# Mean-square amplitudes of vibration and the Cyvin secular equation

The length of a bond in a vibrating molecule has a statistical spread. Its variance is the *mean-square amplitude* $u^2$, and $u$ is the *amplitude of vibration*. In a harmonic molecule the variances and covariances of all bond lengths and angles form one matrix, which is fixed by the masses, the geometry, the force constants and the temperature.

## Model and conventions

A molecule of $N$ atoms has $n=3N-6$ vibrational degrees of freedom, or $3N-5$ if it is linear. Three premises define the model.

1. **Linear coordinates.** The column $S=Bx$ holds $n$ independent internal displacements, such as changes of bond lengths and angles, taken to first order in the Cartesian displacements $x$. The constant matrix $B$ is set by the equilibrium geometry. With $\mathbf m$ the diagonal matrix of atomic masses, Wilson's matrix $G=B\,\mathbf m^{-1}B^{\mathsf T}$ is symmetric and positive definite.
2. **Harmonic potential.** The potential energy is $\tfrac12S^{\mathsf T}FS$, with a symmetric, positive definite force-constant matrix $F$. Following the Born–Oppenheimer approximation, $F$ and the equilibrium geometry are independent of the nuclear masses.
3. **Thermal equilibrium.** The vibrations are uncoupled from rotation and follow the canonical distribution at temperature $T$, with each vibrational state counted once.

With momenta $p$ conjugate to $S$, the Hamiltonian is the sum of a kinetic and a potential part:

$$H=K+V=\tfrac12p^{\mathsf T}Gp+\tfrac12S^{\mathsf T}FS. \tag{1}$$

Write $\beta=1/(k_BT)$, and let $E$ be the unit matrix. The thermal average of an operator $X$ is $\langle X\rangle=\mathrm{Tr}(Xe^{-\beta H})/\mathrm{Tr}\,e^{-\beta H}$. Reversing the signs of $S$ and $p$ leaves $H$ unchanged, so $\langle S\rangle=0$. The *mean-square amplitude matrix*

$$\Sigma=\langle SS^{\mathsf T}\rangle$$

is therefore the covariance matrix of the coordinates. A displacement $b^{\mathsf T}S$ with constant coefficients $b$ has $u^2=b^{\mathsf T}\Sigma b$.

The product $GF$ is similar to the symmetric, positive definite matrix $G^{1/2}FG^{1/2}$. It thus has $n$ independent eigenvectors and positive eigenvalues, written $\Omega_k^2$. Here $\Omega_k$ is an angular frequency, and $\omega_k=\Omega_k/(2\pi c)$ is the corresponding **wavenumber**.

## The result

Let the columns of $L$ be eigenvectors of $GF$, normalised so that $LL^{\mathsf T}=G$. The normal coordinates $Q$ are defined by $S=LQ$. Their mean squares, of dimension mass times length squared, are

$$\delta_k=\langle Q_k^2\rangle=\frac{h}{8\pi^2c\,\omega_k}\coth\frac{hc\,\omega_k}{2k_BT}. \tag{2}$$

With $\boldsymbol\delta$ the diagonal matrix of the $\delta_k$,

$$\Sigma=L\boldsymbol\delta L^{\mathsf T}, \tag{3}$$

and the $\delta_k$ are the $n$ roots $\delta$ of the **Cyvin secular equation**

$$\det(\Sigma G^{-1}-\delta E)=0. \tag{4}$$

## Derivation 1: normal coordinates and a sum over levels

### Separate the oscillators

Choose an orthogonal matrix $O$ such that $G^{1/2}FG^{1/2}=O\Lambda O^{\mathsf T}$, where $\Lambda$ is diagonal with entries $\Omega_k^2$. Set $L=G^{1/2}O$. Direct multiplication gives

$$LL^{\mathsf T}=G,\qquad L^{\mathsf T}FL=\Lambda,\qquad GFL=L\Lambda. \tag{5}$$

Define $Q=L^{-1}S$ and $P=L^{\mathsf T}p$. The factors $L^{-1}$ and $L$ cancel in the commutators, so $[Q_k,P_k]=i\hbar$, and operators of different modes commute. By (5), the Hamiltonian becomes a sum of independent oscillators of unit mass:

$$H=\tfrac12\sum_{k=1}^n\left(P_k^2+\Omega_k^2Q_k^2\right).$$

### Find the mean square in one level

Take one mode and drop its index. Introduce ladder operators with $[a,a^\dagger]=1$ through

$$Q=\sqrt{\frac{\hbar}{2\Omega}}\,(a+a^\dagger),\qquad P=i\sqrt{\frac{\hbar\Omega}{2}}\,(a^\dagger-a).$$

The Hamiltonian of the mode is then $\hbar\Omega(a^\dagger a+\tfrac12)$. Its eigenstates $|v\rangle$, with $v=0,1,2,\dots$, have energies $\hbar\Omega(v+\tfrac12)$.

The operator $a$ lowers $v$ by one and $a^\dagger$ raises it by one, so $\langle v|Q|v\rangle=0$. In $(a+a^\dagger)^2$, the terms $a^2$ and $a^{\dagger2}$ likewise have no diagonal elements. The rest is $aa^\dagger+a^\dagger a=2a^\dagger a+1$, which gives

$$\langle v|Q^2|v\rangle=\frac{\hbar}{\Omega}\left(v+\tfrac12\right).$$

### Average over the levels

Put $q=e^{-\beta\hbar\Omega}$, which is less than 1. The normalised Boltzmann probability of level $v$ is $(1-q)q^v$. Differentiating the geometric series gives $\sum_v vq^v=q/(1-q)^2$, so

$$\left\langle v+\tfrac12\right\rangle=\frac{q}{1-q}+\frac12=\frac12\,\frac{1+q}{1-q}=\frac12\coth\frac{\beta\hbar\Omega}{2}.$$

Hence

$$\langle Q^2\rangle=\frac{\hbar}{2\Omega}\coth\frac{\beta\hbar\Omega}{2}. \tag{6}$$

Substituting $\hbar=h/2\pi$ and $\Omega=2\pi c\omega$ turns the prefactor into $h/(8\pi^2c\omega)$ and the argument into $hc\omega/(2k_BT)$. This is (2).

### Return to the internal coordinates

Because $H$ is a sum over modes, $e^{-\beta H}$ is a product over modes. For $j\ne k$ it follows that $\langle Q_jQ_k\rangle=\langle Q_j\rangle\langle Q_k\rangle=0$, whether or not the two frequencies coincide. Thus $\langle QQ^{\mathsf T}\rangle=\boldsymbol\delta$, and

$$\Sigma=L\langle QQ^{\mathsf T}\rangle L^{\mathsf T}=L\boldsymbol\delta L^{\mathsf T},$$

which is (3). From (5), $G^{-1}=(L^{\mathsf T})^{-1}L^{-1}$, so

$$\Sigma G^{-1}=L\boldsymbol\delta L^{-1}.$$

Similar matrices have the same characteristic polynomial. Therefore $\det(\Sigma G^{-1}-\delta E)=\prod_k(\delta_k-\delta)$, which proves (4).

## Derivation 2: a path integral in the internal coordinates

### Write the trace as an ordinary integral

Divide $\beta$ into $M$ equal steps $\tau=\beta/M$, with $M$ odd. The Trotter product formula states that

$$e^{-\beta H}=\lim_{M\to\infty}\left(e^{-\tau V}e^{-\tau K}\right)^M.$$

In the coordinate representation, $e^{-\tau V}$ is multiplication by a function of $S$. The kinetic factor follows from a Gaussian integral over momenta. For two configurations separated by $d=S'-S$,

$$\langle S'|e^{-\tau K}|S\rangle=\int\frac{d^np}{(2\pi\hbar)^n}\,e^{ip^{\mathsf T}d/\hbar-\tau p^{\mathsf T}Gp/2}\propto\exp\left(-\frac{d^{\mathsf T}G^{-1}d}{2\tau\hbar^2}\right).$$

The omitted constant cancels in the ratio of traces that defines an average.

Insert a complete set of coordinate states between successive steps. This produces $M$ configurations $S^{(0)},\dots,S^{(M-1)}$, and the trace closes them into a ring with $S^{(M)}=S^{(0)}$. Writing $d_j=S^{(j+1)}-S^{(j)}$, the ring has the statistical weight $e^{-W}$, where

$$W=\sum_{j=0}^{M-1}\left[\frac{d_j^{\mathsf T}G^{-1}d_j}{2\tau\hbar^2}+\frac{\tau}{2}S^{(j)\mathsf T}FS^{(j)}\right].$$

The matrix $\Sigma$ is the limit, as $M\to\infty$, of the average of $S^{(0)}S^{(0)\mathsf T}$ with this weight.

### Transform around the ring

Expand the configurations in a discrete Fourier series:

$$S^{(j)}=\sum_{|l|<M/2}C_l\,e^{2\pi ilj/M},\qquad C_{-l}=C_l^*.$$

Taking a difference between neighbours multiplies $C_l$ by $e^{2\pi il/M}-1$, whose squared modulus is $4\sin^2(\pi l/M)$. The sum over $j$ removes products of different Fourier components and supplies a factor $M$. The result is

$$W=\frac\beta2\sum_lC_l^\dagger A_lC_l,\qquad A_l=F+\nu_{l,M}^2G^{-1},\qquad\nu_{l,M}=\frac{2M}{\beta\hbar}\sin\frac{\pi l}{M}.$$

### Do the Gaussian integrals

A real vector $y$ with weight $\exp(-\tfrac12y^{\mathsf T}Ay)$, where $A$ is positive definite, has covariance $A^{-1}$. The real component $C_0$ therefore has covariance $(\beta F)^{-1}$.

For $l>0$, the terms $l$ and $-l$ in $W$ are equal. The real and imaginary parts of $C_l$ are then independent, each with covariance $(2\beta A_l)^{-1}$, so $\langle C_lC_l^\dagger\rangle=(\beta A_l)^{-1}$. Different Fourier components are uncorrelated, and adding their contributions gives

$$\langle S^{(0)}S^{(0)\mathsf T}\rangle=k_BT\sum_{|l|<M/2}A_l^{-1}.$$

In this range $|\sin(\pi l/M)|\ge2|l|/M$. The terms with $l\ne0$ are thus bounded by a constant times $1/l^2$, independently of $M$, and the limit can be taken term by term:

$$\Sigma=k_BT\sum_{l=-\infty}^{\infty}\left(F+\nu_l^2G^{-1}\right)^{-1},\qquad\nu_l=\frac{2\pi l}{\beta\hbar}. \tag{7}$$

This gives $\Sigma$ directly from $F$, $G$ and $T$, without normal coordinates.

### Sum the series

Since $F+\nu_l^2G^{-1}=G^{-1}(GF+\nu_l^2E)$, equation (7) is equivalent to

$$\Sigma G^{-1}=k_BT\sum_l\left(GF+\nu_l^2E\right)^{-1}.$$

An eigenvector of $GF$ with eigenvalue $\Omega_k^2$ is an eigenvector of every term on the right. It is therefore an eigenvector of $\Sigma G^{-1}$. With $\xi=\beta\hbar\Omega_k/2$, its eigenvalue is

$$k_BT\sum_l\frac1{\Omega_k^2+\nu_l^2}=\frac{\beta\hbar^2}{4}\sum_l\frac1{\xi^2+\pi^2l^2}.$$

By the partial-fraction expansion of the hyperbolic cotangent, the last sum equals $(\coth\xi)/\xi$. The eigenvalue is then $(\hbar/2\Omega_k)\coth\xi$, the right-hand side of (2). The $n$ independent eigenvectors of $GF$ account for all $n$ roots, which proves (4).

The matrix $GF$ is self-adjoint in the scalar product $y^{\mathsf T}G^{-1}z$, so its eigenvectors can be chosen to satisfy $L^{\mathsf T}G^{-1}L=E$, or equivalently $LL^{\mathsf T}=G$. Multiplying $\Sigma G^{-1}L=L\boldsymbol\delta$ on the right by $L^{\mathsf T}$ gives (3). Finally, $Q=L^{-1}S$ has covariance $L^{-1}\Sigma(L^{\mathsf T})^{-1}=\boldsymbol\delta$, which identifies the roots as the $\langle Q_k^2\rangle$ and completes (2).

## What each route assumes

Both routes rest on premises 1–3, which set the range of validity of (2)–(4). They use those premises at different steps.

| Premise | Use in derivation 1 | Use in derivation 2 |
|---|---|---|
| Constant $G$ | One constant $L$ simplifies the kinetic energy at every geometry | The kinetic factor is Gaussian in $d$ |
| Quadratic potential | The modes separate and have evenly spaced levels | The Fourier components separate and are Gaussian |
| Positive definite $F$ | $q<1$, so the Boltzmann sum converges | The integral over $C_0$ converges |
| Canonical distribution | Levels have weights $(1-q)q^v$ and modes are uncorrelated | The trace gives a closed ring with $M\tau=\beta$ |

**Derivation 1** also takes as known the spectrum of the harmonic oscillator and the completeness of its eigenstates. It diagonalises first and averages afterwards. Its expression for $\langle v|Q^2|v\rangle$ precedes the thermal average, so it applies to other level populations as well.

**Derivation 2** takes as known the Trotter formula, with convergence of the traces for the confining potential of premise 2, and the partial-fraction expansion of $\coth$. It averages first and diagonalises afterwards, and it uses no energy levels. It requires finite $\beta$, so $T=0$ is reached as a limit of its result.

## Consequences

### Zero temperature

As $T\to0$, the hyperbolic cotangent tends to 1 and $\delta_k\to\hbar/(2\Omega_k)$. This remaining spread is the zero-point motion. Multiplying all masses by a factor $s$ multiplies both $L$ and $\Omega_k$ by $s^{-1/2}$. By (3), the zero-point $\Sigma$ then scales as $s^{-1/2}$, and each amplitude as $s^{-1/4}$.

### The classical limit

For symmetric matrices, let $X\le Y$ mean that $Y-X$ is positive semidefinite. Inversion reverses this order for positive definite matrices.

The term $l=0$ of (7) is $k_BTF^{-1}$. Each other inverse in the sum lies between zero and $G/\nu_l^2$. Since $\sum_{l\ge1}l^{-2}=\pi^2/6$, we have $\sum_{l\ne0}\nu_l^{-2}=\beta^2\hbar^2/12$, and

$$k_BTF^{-1}\le\Sigma\le k_BTF^{-1}+\frac{\hbar^2}{12k_BT}\,G. \tag{8}$$

The gap between the bounds closes as $T\to\infty$ or $\hbar\to0$, leaving

$$\Sigma_{\mathrm{cl}}=k_BTF^{-1}. \tag{9}$$

By premise 2, this limit is independent of the masses. By (8), it is a lower bound on the quantum result at every temperature.

### Isotope substitution

Making an atom heavier lowers $G=B\,\mathbf m^{-1}B^{\mathsf T}$ in the matrix order and so raises $G^{-1}$. No term of (7) can then increase. A heavier isotope therefore cannot increase any mean-square amplitude.

### A diatomic molecule

For one bond with force constant $f$ and reduced mass $\mu$, the matrices are the numbers $F=f$, $G=1/\mu$ and $L=\mu^{-1/2}$. Equations (2) and (3) give

$$u^2=\frac{h}{8\pi^2c\,\mu\omega}\coth\frac{hc\,\omega}{2k_BT},\qquad\omega=\frac1{2\pi c}\sqrt{\frac f\mu}. \tag{10}$$

The classical limit is $u^2=k_BT/f$.

### Force constants from amplitudes

At fixed $T$, expression (6) is a product of two positive, decreasing functions of $\Omega$, and it falls from infinity to zero. Each root of (4) thus determines one frequency. The eigenvectors of $\Sigma G^{-1}$, normalised as above, supply $L$, and (5) gives $F=(L^{\mathsf T})^{-1}\Lambda L^{-1}$. The complete matrix $\Sigma$ at one temperature, together with $G$, therefore determines the harmonic force field.

## Worked example: C–H and C–D in a model of methane

### Coordinates and matrices

Place a carbon atom at the origin. Put four atoms of mass $m$, numbered 1 to 4, at distance $r_e$ along $(1,1,1)$, $(-1,-1,1)$, $(1,-1,-1)$ and $(-1,1,-1)$. With bond changes $\Delta r_i$ and angle changes $\Delta\alpha_{ij}$, define

$$S_1=\tfrac12(\Delta r_1+\Delta r_2+\Delta r_3+\Delta r_4),$$

$$S_{3z}=\tfrac12(\Delta r_1+\Delta r_2-\Delta r_3-\Delta r_4),\qquad S_{4z}=\frac{r_e}{\sqrt2}(\Delta\alpha_{12}-\Delta\alpha_{34}).$$

The $x$ and $y$ partners follow by cyclic permutation of the axes. A doubly degenerate pair of bends, $S_2$, completes the nine coordinates.

Tetrahedral symmetry splits $F$ and $G$ into a block for $S_1$, a block for $S_2$ and three identical $2\times2$ blocks for $(S_3,S_4)$. By (7), $\Sigma$ splits in the same way. Since $\Delta r_1=\tfrac12(S_1+S_{3x}+S_{3y}+S_{3z})$, the bond has

$$u^2=\tfrac14(\Sigma_{11}+3\Sigma_{33}), \tag{11}$$

and the $S_2$ block does not enter.

To build $G$, first move the carbon atom by $z$ along the $z$ axis. This changes $S_1$ by zero, $S_{3z}$ by $-2z/\sqrt3$ and $S_{4z}$ by $4z/\sqrt3$. Each outer atom contributes to $B$ a vector of length $1/2$ along its bond for $S_1$ and $S_{3z}$, and one of length $1/\sqrt2$ across its bond for $S_{4z}$. Summing the scalar products of these vectors, weighted by inverse masses, gives

$$G_{11}=\frac1m,\quad G_{33}=\frac1m+\frac4{3m_C},\quad G_{34}=-\frac8{3m_C},\quad G_{44}=\frac2m+\frac{16}{3m_C}.$$

The given masses are 12 amu for C, 1.008 amu for H and 2.014 amu for D. The force constants are assumed parameters: $F_{11}$ = 550 N/m, $F_{33}$ = 540 N/m, $F_{34}$ = 20 N/m and $F_{44}$ = 45 N/m. All results below belong to this model.

### Modes and amplitude matrix

Diagonalising $GF$ and applying (2) and (3) at 300 K gives the following values. The label 3 goes to the higher frequency of the $2\times2$ block.

| Quantity | CH₄ model | CD₄ model |
|---|---|---|
| $\omega_1$ (cm⁻¹) | 3043 | 2153 |
| $\omega_3$ (cm⁻¹) | 3163 | 2341 |
| $\omega_4$ (cm⁻¹) | 1345 | 1017 |
| $\delta_3$ (amu pm²) | 53.3 | 72.0 |
| $\delta_4$ (amu pm²) | 126 | 168 |
| $\Sigma_{11}$ (pm²) | 55.0 | 38.9 |
| $\Sigma_{33}$ (pm²) | 58.9 | 43.8 |
| $\Sigma_{34}$ (pm²) | −16.2 | −17.1 |
| $\Sigma_{44}$ (pm²) | 304 | 235 |

For the CH₄ block, summing (7) numerically and solving (4) gives the roots 53.3 and 126 amu pm², in agreement with $\delta_3$ and $\delta_4$.

### Bond amplitudes

Equation (11) gives the amplitudes below. The classical column uses (9) and applies to both isotopes.

| $T$ (K) | $u$(C–H) (pm) | $u$(C–D) (pm) | Classical $u$ (pm) |
|---|---|---|---|
| 0 | 7.61 | 6.52 | 0 |
| 300 | 7.61 | 6.52 | 2.78 |
| 700 | 7.62 | 6.58 | 4.25 |
| 1500 | 8.00 | 7.29 | 6.22 |

At 300 K, both amplitudes lie within 1% of their zero-point values, and the C–H amplitude is 2.74 times the classical one.

The ratio of the C–D to the C–H amplitude is 0.857 at zero temperature. Scaling every mass by $m_D/m_H$ would give $(m_H/m_D)^{1/4}$ = 0.841. The model's ratio is larger because the carbon atom keeps its mass. At 1500 K the ratio has risen to 0.911, toward its classical value of 1.

Both amplitudes stay near their zero-point values well above room temperature, then rise and approach the classical curve from above, with C–D always below C–H. The curves show $u$ from (11) against $T$, with the same force constants for both isotopes. The classical amplitude from (9) grows as $\sqrt T$ and remains a lower bound throughout, as (8) requires.

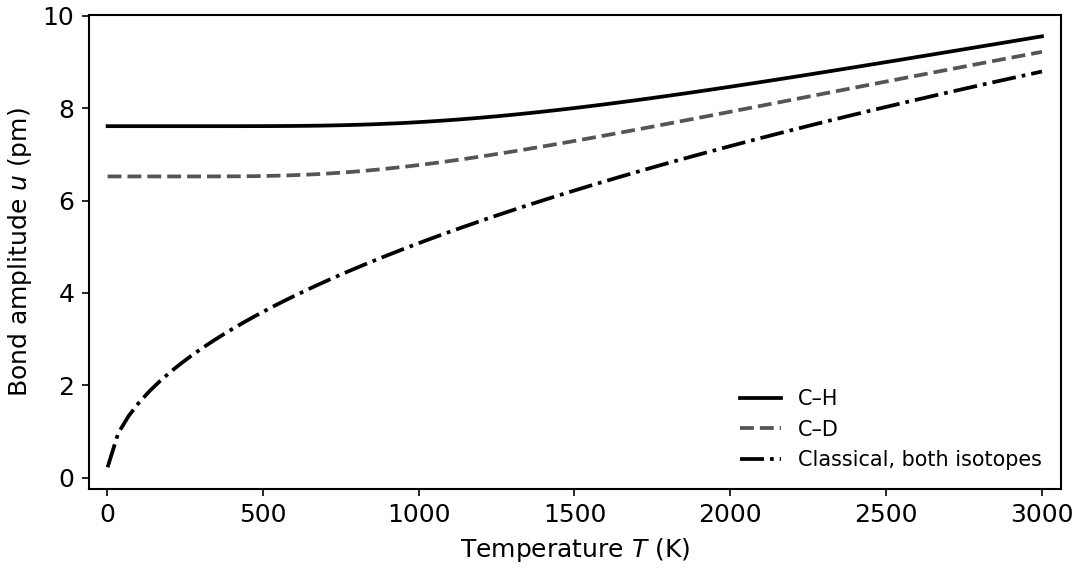

Treating one bond as a diatomic molecule, with its diagonal force constant $f=\tfrac14(F_{11}+3F_{33})$ and $1/\mu=1/m+1/m_C$, gives from (10) 7.59 pm for C–H and 6.50 pm for C–D at 300 K. For this force field, both values are within 1% of the full matrix result.